Dear colleague,

Consider your semi-insulating Fe:InP buried DFB laser above threshold, driven from a source of real impedance $Z_0$. How do the parasitic pole and the modulation bandwidth respond to each of these changes, made one at a time?

1. The Fe:InP layer under the pad is made twice as thick.
2. The series resistance $R_s$ doubles.
3. $Z_0$ is halved.
4. The bias current is raised.

**The pole.** I take the junction voltage as clamped for the modulation too, so its ac part is zero. The source, of open-circuit amplitude $V_s$, then sees the pad capacitance $C_p$ in parallel with $R_s$ alone. With time dependence $e^{+2\pi i f t}$, current balance at the pad voltage $V$ reads

$$\frac{V_s-V}{Z_0}=2\pi i f C_p V+\frac{V}{R_s}.$$

The laser current $I=V/R_s$ is therefore

$$I=\frac{V_s}{R_s+Z_0}\,\frac{1}{1+i f/f_p},\qquad f_p=\frac{1}{2\pi C_p}\left(\frac1{R_s}+\frac1{Z_0}\right).$$

This current drives the intrinsic two-pole response, with resonance frequency $f_r$ and damping rate $\gamma$. Normalised to low frequency, the total is

$$H(f)=\frac{f_r^2}{f_r^2-f^2+i f\gamma/2\pi}\;\frac{1}{1+i f/f_p}.$$

The bandwidth $f_b$ is defined by $|H(f_b)|^2=1/2$.

**Reasoning first.** In changes 1 to 3, hold $f_r$ and $\gamma$ fixed. A higher $f_p$ raises $|H|$ at every $f>0$, so $f_b$ moves the same way as $f_p$.

- *Thicker layer:* for a parallel-plate pad, $C_p=\varepsilon\varepsilon_0A/d$ halves, so $f_p$ doubles.
- *Larger $R_s$:* $f_p$ falls, but to more than half, because the term $1/Z_0$ stays. The factor is $1-\dfrac{Z_0}{2(R_s+Z_0)}$.
- *Smaller $Z_0$:* $f_p$ rises by the factor $1+\dfrac{R_s}{R_s+Z_0}$, which is close to 1 when $R_s\ll Z_0$.
- *More bias:* with $C_p$, $R_s$ and $Z_0$ held fixed, $f_p$ does not move. Any change of $f_b$ comes through $f_r$ and $\gamma$.

**Now the numbers.** I model the Fe:InP as a lossless dielectric with the compiled static constant of InP, 12.34 at 300 K (Rakita 2019). The other starting values are assumed: a square pad of side 200 µm, $d=$ 3 µm, $R_s=$ 5 Ω, $Z_0=$ 50 Ω, $f_r=$ 10 GHz and $\gamma=$ 30 ns⁻¹. They give $C_p=$ 1.46 pF.

Here $\gamma<2\pi f_r$, so the two-pole factor has magnitude at least 1 up to $f_r$ and falls beyond it. Every $f_p$ below exceeds $f_r$, so $|H|^2$ crosses one half once, above $f_r$.

| Case | Factor on $f_p$ | $f_p$ (GHz) | $f_b$ (GHz) | Change of $f_b$ (GHz) |
|---|---|---|---|---|
| Start | 1 | 24.0 | 14.2 | 0 |
| $d$ doubled | 2 | 48.1 | 14.7 | 0.50 |
| $R_s$ doubled | 0.545 | 13.1 | 13.3 | −0.90 |
| $Z_0$ halved | 1.09 | 26.2 | 14.3 | 0.091 |

The signs agree with the reasoning. In this model, doubling the layer thickness gains more bandwidth than halving the source impedance.

The plot below shows $f_b$ against the thickness $d$ for the starting resistances, for $R_s$ doubled and for $Z_0$ halved, with the pad side held at 200 µm, $f_r$ at 10 GHz and $\gamma$ at 30 ns⁻¹. All three curves flatten as the layer thickens, because $f_b$ cannot exceed the 14.9 GHz of the two-pole response alone. Doubling $R_s$ costs the most bandwidth where the layer is thin.

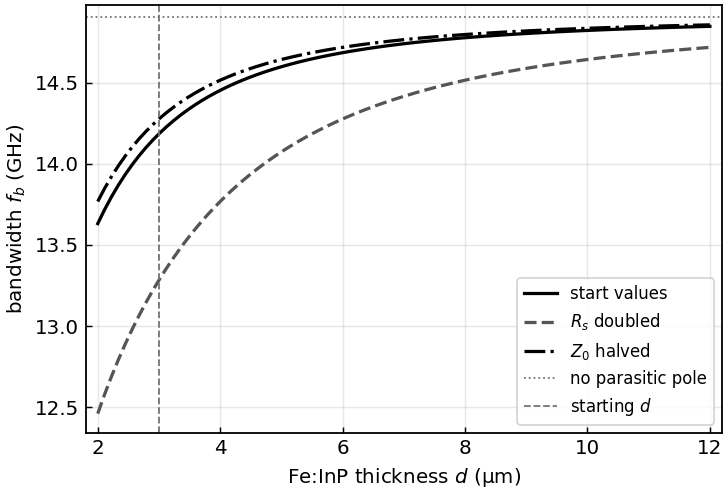

